# What beam energy knocks an As atom off its site, and in what sense is the threshold formula exact?

## Question

I am modelling electron-beam damage on the As sublattice of a GaAs-type crystal. The atom has mass $M$ = 74.92 amu and is initially at rest. It leaves its site if a single collision gives it a kinetic energy above a displacement energy $E_d$. I have no measured value for $E_d$, so I assume 10 eV.

My notes say that, neglecting $m/M$, an electron of rest mass $m$ displaces the atom only if its kinetic energy exceeds

$$E_0 = mc^2\left[\sqrt{1+\frac{M E_d}{2m^2c^2}}-1\right].$$

Is there a smallest model, solvable in closed form, in which this expression appears without any approximation? And what does "neglecting $m/M$" change in the beam energy?

## Answer

Yes: one electron and one atom on a line. Seen from their centre-of-momentum frame, the collision has two possible outcomes, and **$E_0$ is exactly the electron's kinetic energy in that frame at threshold**, whatever the ratio $m/M$. The beam energy is measured in the laboratory frame, where the atom starts at rest. There the threshold is

$$E_{th} = (mc^2+E_0)\sqrt{1+\frac{E_d}{2Mc^2}}+\frac{E_d}{2}-mc^2 .$$

Neglecting $m/M$ means replacing $E_{th}$ by $E_0$. For your atom and your assumed $E_d$, this lowers the threshold by 5.00 eV out of 270 keV.

### The model and its conventions

- The electron moves in the $+x$ direction with momentum $p$, kinetic energy $E$ and total energy $W=E+mc^2$. It obeys $W^2=m^2c^4+p^2c^2$.
- The atom is at rest before the collision and has kinetic energy $T$ after it.
- The collision is elastic: the same two particles leave it with unchanged rest masses, and nothing is radiated.
- The crystal enters through one rule: the atom is displaced if $T>E_d$. During the collision itself the atom is treated as free.

### Step 1: two outcomes in the centre-of-momentum frame

In this frame the total momentum is zero. The electron arrives with momentum $+q$ and the atom with $-q$, where $q>0$. Their energies are

$$W^*=\sqrt{m^2c^4+q^2c^2},\qquad W_M=\sqrt{M^2c^4+q^2c^2}.$$

After the collision the momenta are again opposite, say $q'$ and $-q'$. The total energy is a strictly increasing function of $|q'|$, so energy conservation gives $|q'|=q$. On a line this leaves two outcomes:

1. $q'=+q$: the electron passes and nothing is transferred.
2. $q'=-q$: both particles reverse their momenta.

The second outcome is the knock-on event. Each particle keeps its energy in this frame, and the atom's momentum changes from $-q$ to $+q$.

### Step 2: the atom's energy in the laboratory

The centre-of-momentum frame moves at velocity $V$ relative to the laboratory. The atom, at rest in the laboratory, has momentum $-q$ in the moving frame. With $\gamma=1/\sqrt{1-V^2/c^2}$ this means

$$\gamma=\frac{W_M}{Mc^2},\qquad \gamma V=\frac{q}{M}.$$

After the reversal the atom has energy $W_M$ and momentum $+q$ in the moving frame. Transforming its energy back to the laboratory gives

$$Mc^2+T=\gamma\,(W_M+Vq)=\frac{W_M^2+q^2c^2}{Mc^2}=Mc^2+\frac{2q^2}{M}.$$

Therefore

$$\boxed{T=\frac{2q^2}{M}}$$

This has the form of the nonrelativistic energy $(2q)^2/(2M)$, but no low-velocity approximation was made for either particle. The one condition is that $q$ is the momentum in the centre-of-momentum frame.

### Step 3: the threshold

Setting $T=E_d$ fixes the momentum:

$$q_d=\sqrt{\frac{M E_d}{2}}.$$

The electron's kinetic energy in the centre-of-momentum frame is then

$$W^*-mc^2=\sqrt{m^2c^4+\frac{Mc^2E_d}{2}}-mc^2=E_0 .$$

This is the expression in your notes, obtained without expanding in $m/M$.

The beam energy follows by transforming the electron's initial energy to the laboratory:

$$W=\gamma\,(W^*+Vq)=W^*\sqrt{1+\frac{q^2}{M^2c^2}}+\frac{q^2}{M}.$$

At $q=q_d$ the last term is $E_d/2$ and the square root is $\sqrt{1+E_d/(2Mc^2)}$. Subtracting $mc^2$ gives the $E_{th}$ stated at the top.

Both terms in $W$ increase with $q$, and so does $T$. Hence $T>E_d$ in a reversing collision if and only if $E>E_{th}$.

### A case you can check with fractions

To separate the two energies clearly, take an assumed toy target that is hardly heavier than the electron. Use units with $m=c=1$, and assume $M=\tfrac95$ and $E_d=\tfrac58$. Then

$$q_d=\tfrac34,\qquad W^*=\tfrac54,\qquad \gamma=\tfrac{13}{12}.$$

The two threshold energies are

$$E_0=\tfrac54-1=\tfrac14,\qquad E_{th}=\tfrac{13}{12}\cdot\tfrac54+\tfrac5{16}-1=\tfrac23 .$$

In the laboratory the collision at threshold reads:

| | Electron kinetic energy | Electron momentum | Target kinetic energy | Target momentum |
|---|---:|---:|---:|---:|
| Before | $\tfrac23$ | $\tfrac43$ | $0$ | $0$ |
| After | $\tfrac1{24}$ | $-\tfrac7{24}$ | $\tfrac58$ | $\tfrac{13}8$ |

The kinetic energies add to $\tfrac23$ in both rows, and the momenta add to $\tfrac43$. The target receives exactly $E_d$.

With this light target, using $E_0$ as the beam threshold would give $\tfrac14$ instead of $\tfrac23$. Yet $\tfrac14$ is still the exact kinetic energy of the electron in the centre-of-momentum frame. The approximation therefore lies in identifying the two frames, not in the square root.

### The same model with the mass of As

Now insert your atom. The displacement energy remains an assumption, so the results belong to this model crystal and are not measured thresholds of GaAs.

| Quantity | Value |
|---|---:|
| $mc^2$ | 511 keV |
| $ME_d/(2m^2c^2)$ | 1.34 |
| $q_dc$ | 591 keV |
| $E_0$ | 270.063 keV |
| $E_{th}$ | 270.068 keV |
| $E_{th}-E_0$ | 5.00 eV |

The difference has two positive parts:

$$E_{th}-E_0=\frac{E_d}{2}+(mc^2+E_0)\left[\sqrt{1+\frac{E_d}{2Mc^2}}-1\right].$$

The first part is 5 eV. The second is 0.0280 meV.

You can check the solution without using the moving frame. Just at threshold, the laboratory momenta, multiplied by $c$ and rounded separately, are:

| | Electron | Atom |
|---|---:|---:|
| Before | 590.716 keV | 0 keV |
| After | −590.703 keV | 1181.419 keV |

The electron loses the energy $E_d$, which determines the magnitude of its final momentum. The atom gains $E_d$, which determines its own. Momentum conservation then requires the atom's momentum to equal the sum of the magnitudes of the electron's initial and final momenta, and it does.

### Comparison with the general statement

Your formula concerns electrons scattered through any angle in three dimensions, so the line model must be shown to contain the most favourable collision.

Let the electron leave at an angle $\theta$ to its initial direction in the centre-of-momentum frame. The argument of Step 1 still keeps the magnitude $q$ unchanged. The atom leaves in the opposite direction to the electron, so its $x$ momentum is $-q\cos\theta$. Transforming its energy gives

$$Mc^2+T=\gamma\,(W_M-Vq\cos\theta),$$

and hence

$$T(\theta)=\frac{q^2}{M}(1-\cos\theta)=\frac{2q^2}{M}\sin^2\frac{\theta}{2}.$$

The maximum is at $\theta=\pi$, which is the reversal on a line. If the same $E_d$ applies to every recoil direction, the line model therefore gives the threshold for all collisions in three dimensions.

To see what the usual derivation drops, express $q$ through the laboratory momentum $p$. The electron's momentum transforms as

$$p=\gamma\left(q+\frac{VW^*}{c^2}\right)=q\,\frac{W^*+W_M}{Mc^2}.$$

The square of the total energy minus $c^2$ times the square of the total momentum is the same in both frames, so

$$(W^*+W_M)^2=(W+Mc^2)^2-p^2c^2=m^2c^4+M^2c^4+2Mc^2W.$$

Eliminating $q$ gives the largest energy transfer:

$$T_{max}=\frac{2p^2}{M}\;\frac{1}{1+\dfrac{2m}{M}\left(1+\dfrac{E}{mc^2}\right)+\dfrac{m^2}{M^2}}.$$

At fixed $E/(mc^2)$, the second factor tends to 1 as $m/M\to0$. What remains is

$$T_{max}\simeq\frac{2p^2}{M}=\frac{2E(E+2mc^2)}{Mc^2}.$$

Setting this equal to $E_d$ yields the quadratic equation

$$E^2+2mc^2E-\frac{Mc^2E_d}{2}=0.$$

Its positive root is $E_0$. So the general derivation and the two-particle model give the same expression with different meanings: an approximate beam energy in the first, an exact centre-of-momentum energy in the second.

### How the limit is approached

Write $\varepsilon=m/M$ and $u=ME_d/(2m^2c^2)$. The exact threshold becomes

$$\frac{E_{th}}{mc^2}=\sqrt{(1+u)(1+\varepsilon^2u)}+\varepsilon u-1 .$$

Expanding at fixed $u$ gives

$$\frac{E_{th}}{mc^2}=\sqrt{1+u}-1+\varepsilon u+O(\varepsilon^2).$$

The linear term, multiplied by $mc^2$, is $E_d/2$. The limit has to be taken at fixed $u$, because at fixed $E_d$ an increasing $M$ would make $E_0$ itself grow without bound.

The sign of the correction also settles the words "only if" in your notes. Since $E_{th}>E_0$ for every positive $m$, $M$ and $E_d$, an electron with $E\le E_0$ cannot displace the atom even when $m/M$ is retained. Exceeding $E_0$ is thus a strictly necessary condition. It is not quite sufficient: for $E_0<E\le E_{th}$, even a complete reversal transfers no more than $E_d$.

### Why the relativistic square root matters here

If the electron is treated nonrelativistically and $m/M$ is neglected, a reversal transfers $(2p)^2/(2M)=4mE/M$. The threshold would then be

$$E_{nr}=\frac{ME_d}{4m}=\frac{u}{2}\,mc^2 .$$

Because $\sqrt{1+u}<1+u/2$ for $u>0$, this estimate lies above $E_0$. Here it gives 341 keV, which is 26 percent more than $E_0$. A relativistic electron carries more momentum than a nonrelativistic one of the same kinetic energy, so it needs less kinetic energy to reach $q_d$.

### Two beam energies

For beams of 200 keV and 300 keV, the full expression for $T_{max}$ gives:

| Beam energy | Largest energy transfer | Displacement at the assumed $E_d$ |
|---:|---:|---|
| 200 keV | 7.00 eV | impossible |
| 300 keV | 11.4 eV | possible |

In the second case not every collision suffices. The condition $T(\theta)>E_d$ becomes

$$\sin^2\frac{\theta}{2}>\frac{E_d}{T_{max}},$$

so the electron must be turned through more than 139 degrees in the centre-of-momentum frame.

### What the assumed displacement energy does to the answer

Differentiating $E_0$ gives

$$\frac{dE_0}{dE_d}=\frac{Mc^2}{4(mc^2+E_0)}.$$

At your assumed value the threshold rises by 22.3 keV for each additional eV of displacement energy, to first order. Two further assumed values give:

| Assumed $E_d$ | $E_0$ | $E_{th}-E_0$ |
|---:|---:|---:|
| 8 eV | 224 keV | 4.00 eV |
| 10 eV | 270 keV | 5.00 eV |
| 12 eV | 314 keV | 6.00 eV |

At the largest of these values, the 300 keV beam also falls below threshold. The choice of $E_d$ can thus reverse the prediction for that beam, whereas the correction for finite $m/M$ shifts the threshold by only a few eV.

Displacement energy $E_d$ runs along the horizontal axis of the figure, which shows the exact threshold $E_{th}$ and the nonrelativistic estimate $E_{nr}$ for a fixed atomic mass of 74.92 amu. The exact curve crosses the 200 keV and 300 keV beam lines at $E_d$ = 7.00 eV and 11.4 eV, and each beam can displace the atom only if $E_d$ lies to the left of its crossing. The nonrelativistic estimate lies above the exact threshold, by an amount that grows with $E_d$.

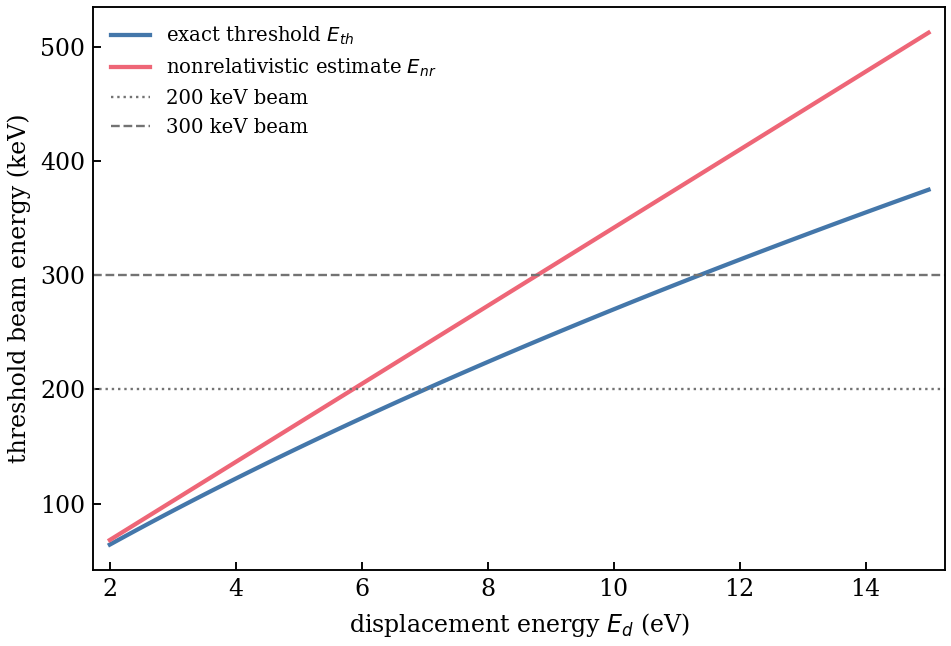

For this model you can therefore use $E_0$ as the beam threshold, and add $E_d/2$ if you want the first correction in $m/M$. The premises are a free atom initially at rest, one elastic collision, and displacement whenever $T>E_d$.